# Which shortcut for the layered ferroelectric's $T_c$

Hi Nayra,

For your interplane coupling, $J=5$ meV, use the weak-$J$ estimate. The model stacks strongly and weakly coupled planes of two-state dipoles alternately, with in-plane couplings of 8 and 3 meV, in mean-field theory.

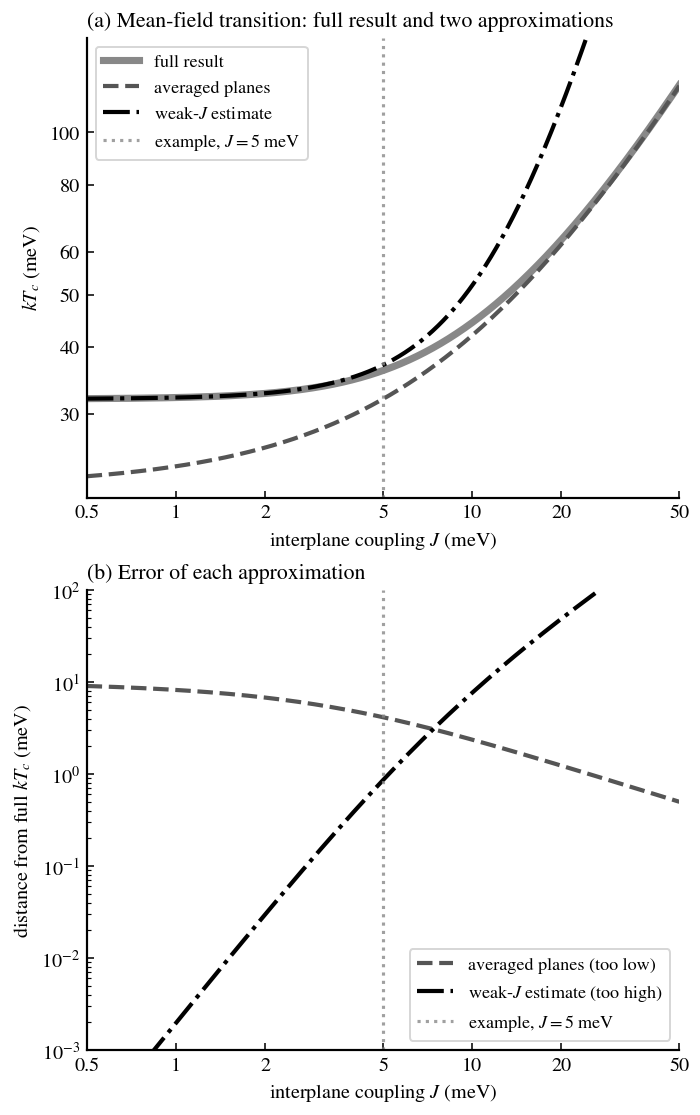

Start at the left edge of panel (a). The grey curve is almost flat there: the strong planes set the transition, and the weak ones merely follow. The weak-$J$ estimate builds this in. Averaging makes both kinds order equally, which suits only the right side, where $J$ ties them together.

Panel (b) adds the price of each shortcut. On the dotted line, weak-$J$ misses by just under 1 meV, averaging by about 4. But between $J=1$ and 2 meV the weak-$J$ error grows roughly sixteenfold, as $J^4$, so don't carry it far to the right.

If your $J$ is revised upwards, switch to averaging where the two error curves cross. Both miss by about 3 meV there, with $kT_c$ near 40 meV, so the better shortcut is never more than about 8% off over the range drawn.

That 8% is relative to mean-field theory. Simulations of the same model at $J=5$ meV put the transition itself about 30% lower.

Best,
Tomasz